# The crossover density in a Gaussian density of states

**Lecturer:** Take a model n-type thin-film transistor whose channel is a disordered oxide semiconductor at 300 K. Its density of states is

$$g(E)=\frac{N}{s\sqrt{2\pi}}\,e^{-E^2/(2s^2)},$$

with $E$ measured from the centre of the Gaussian and $s$ = 100 meV. For $N$ we assume 1 × 10²⁰ $\mathrm{cm^{-3}}$. It counts single-electron states, spin included. The electrons are independent and in equilibrium, so each state is filled with the Fermi–Dirac probability. What is the electron density $n$ when the Fermi level $E_F$ equals the mean energy that the electrons have in the dilute limit?

## Wrong attempt: the Fermi level placed from a band edge

**Student:** I have an answer.

**Lecturer:** It is wrong, and we mark it so before you start. Show me each line.

**Student:** I write $a=s/(kT)$, $x=E/s$ and $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$. In the dilute limit the electrons are distributed as $\varphi(x)\,e^{-ax}$. Completing the square gives

$$-\tfrac12x^2-ax=-\tfrac12(x+a)^2+\tfrac12a^2,$$

which is a Gaussian centred at $x=-a$. The mean energy is therefore $s^2/(kT)$ below zero.

**Lecturer:** Below which zero?

**Student:** The band edge, as for any semiconductor. The Gaussian has a tail, so I assume an edge at $E_e=-bs$ with $b$ = 2. Then

$$E_F=E_e-\frac{s^2}{kT}=-(a+b)\,s \qquad\text{(wrong)}.$$

The density follows as

$$n_\text{wrong}=N\int_{-\infty}^{\infty}\frac{\varphi(x)}{1+e^{a(x+a+b)}}\,dx .$$

I substitute $x=y-a$ and use $\varphi(y-a)=\varphi(y)\,e^{ay-a^2/2}$:

$$n_\text{wrong}=N e^{-a^2/2-ab}\,R(b),\qquad R(b)=\int_{-\infty}^{\infty}\frac{\varphi(y)}{1+e^{-a(y+b)}}\,dy .$$

That makes 2.37 × 10¹³ $\mathrm{cm^{-3}}$, my wrong answer.

## The symptom

**Lecturer:** Now assume the edge at $b$ = 3 instead, and change nothing else.

**Student:** I get 5.12 × 10¹¹ $\mathrm{cm^{-3}}$. The density has dropped by a factor of 46.3.

**Lecturer:** The question fixes $g(E)$, the temperature and the condition on $E_F$. None of them contains $b$, yet your answer does.

**Student:** Then we agree on one value of $b$, and the answer is unique again.

**Lecturer:** Unique, but still at odds with the condition. Measure both energies from the centre. The dilute mean lies 387 meV below it. Where is your Fermi level?

**Student:** With my first edge, 587 meV below it. The two were supposed to be equal.

## The faulty line

**Lecturer:** So the fault is in $E_F=E_e-s^2/(kT)$. When you completed the square, $x=0$ was the centre of the Gaussian. The distance $s^2/(kT)$ starts there, and you attached it to the edge.

**Student:** I object. The zero of energy is arbitrary, so I may count from the edge.

**Lecturer:** You may, provided that you convert every energy. Counted from the edge, the centre lies at $+bs$, so the dilute mean lies at $bs-s^2/(kT)$. The condition then reads

$$E_F-E_e=bs-\frac{s^2}{kT}.$$

**Student:** With my first edge, that puts $E_F$ 187 meV below the edge. And when I add $E_e=-bs$, the edge cancels.

**Lecturer:** What remains is $E_F=-s^2/(kT)=-as$ from the centre, whatever edge you choose.

## The mended derivation

**Student:** Then I start again with $E_F=-as$:

$$n=N\int_{-\infty}^{\infty}\frac{\varphi(x)}{1+e^{a(x+a)}}\,dx .$$

The same substitution $x=y-a$ gives

$$n=N e^{-a^2/2}\int_{-\infty}^{\infty}\frac{\varphi(y)}{1+e^{-ay}}\,dy .$$

This integral needs numerical work, so I doubt that the result has a closed form.

**Lecturer:** Pair the points $y$ and $-y$. The weight $\varphi$ is even, and

$$\frac1{1+e^{-ay}}+\frac1{1+e^{ay}}=1 .$$

**Student:** So the integral equals its mirror image, and the two add up to $\int\varphi\,dy=1$. Each is one half:

$$\boxed{\,n=\frac N2\,\exp\!\left(-\frac{s^2}{2(kT)^2}\right)\quad\text{at}\quad E_F=-\frac{s^2}{kT}\,}$$

**Lecturer:** Compare it with the Boltzmann density at the same Fermi level.

**Student:** I replace the Fermi function by $e^{-(E-E_F)/(kT)}$. Since $\int\varphi(x)\,e^{-ax}dx=e^{a^2/2}$,

$$n_B=N\exp\!\left(\frac{E_F}{kT}+\frac{a^2}{2}\right).$$

At $E_F=-as$ the exponent is $-a^2+a^2/2=-a^2/2$, so $n=n_B/2$. But could another Fermi level also give one half?

**Lecturer:** Your wrong attempt settles that. Write any Fermi level as $-(a+b)s$, with $b$ now an arbitrary real number. Then $n_B=Ne^{-a^2/2-ab}$, and your integral gives $n/n_B=R(b)$. Its integrand increases with $b$ at every $y$, so $R$ is strictly increasing and equals one half at $b=0$ alone. We define the crossover density by this ratio of one half.

The ratio $n/n_B$ falls steadily as the Fermi level rises, and it passes through one half at $E_F=-s^2/(kT)$, well above the level you placed from your first edge. The curve is $R(b)$ drawn against $E_F=-(a+b)s$, measured from the centre, with $s$ = 100 meV and $T$ = 300 K held fixed.

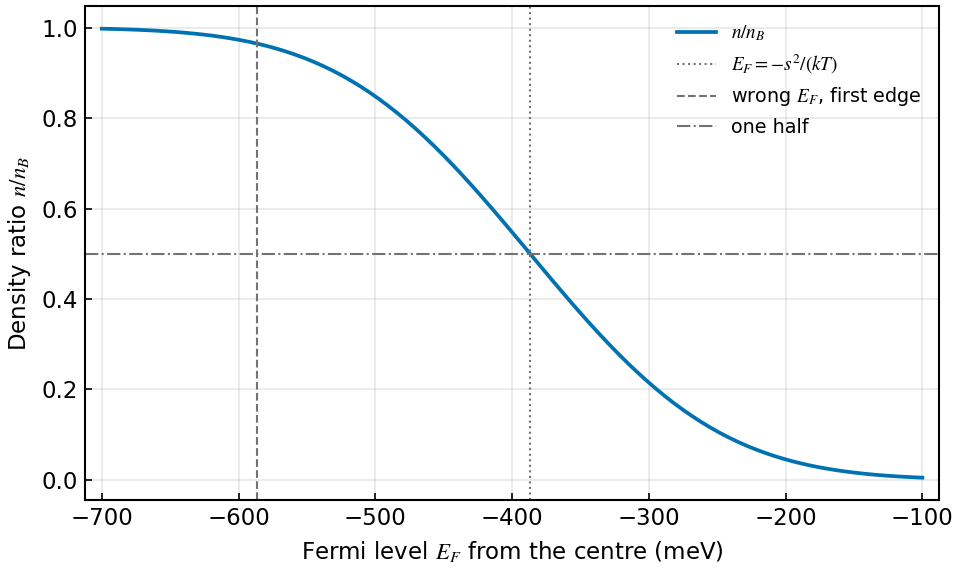

**Student:** At my misplaced level the ratio was 0.965, so I wasn't at the crossover at all.

## The size of the error

**Lecturer:** Put the two answers side by side for your first edge.

| Quantity | Wrong | Mended |
|---|---:|---:|
| Depth of $E_F$ below the centre (meV) | 587 | 387 |
| $n/n_B$ | 0.965 | 1/2 |
| $n$ ($\mathrm{cm^{-3}}$) | 2.37 × 10¹³ | 2.82 × 10¹⁶ |

**Student:** The Fermi level was too low by $bs$, which is 200 meV. The density was too small by the factor

$$\frac{n}{n_\text{wrong}}=\frac{e^{ab}}{2R(b)},$$

which is 1190. Would a different $N$ rescue me?

**Lecturer:** No. $N$ cancels in that factor. The factor depends on $a$ and on the edge you assumed.

**Student:** One last objection. If $E_F$ sits at the mean energy, are the electrons at the crossover density still centred on $E_F$?

**Lecturer:** Work it out. Divide the energy integral by the density you found:

$$\langle E\rangle=2s\int_{-\infty}^{\infty}\frac{(y-a)\,\varphi(y)}{1+e^{-ay}}\,dy=-\frac{s^2}{kT}+s\int_{-\infty}^{\infty}y\,\varphi(y)\tanh\frac{ay}{2}\,dy .$$

**Student:** The last integrand is positive on both sides of $y=0$, so the mean has risen. Here it lies 72.6 meV above $E_F$.

**Lecturer:** So the condition equates $E_F$ with the mean energy of the dilute limit, and the mean energy at the crossover density is higher.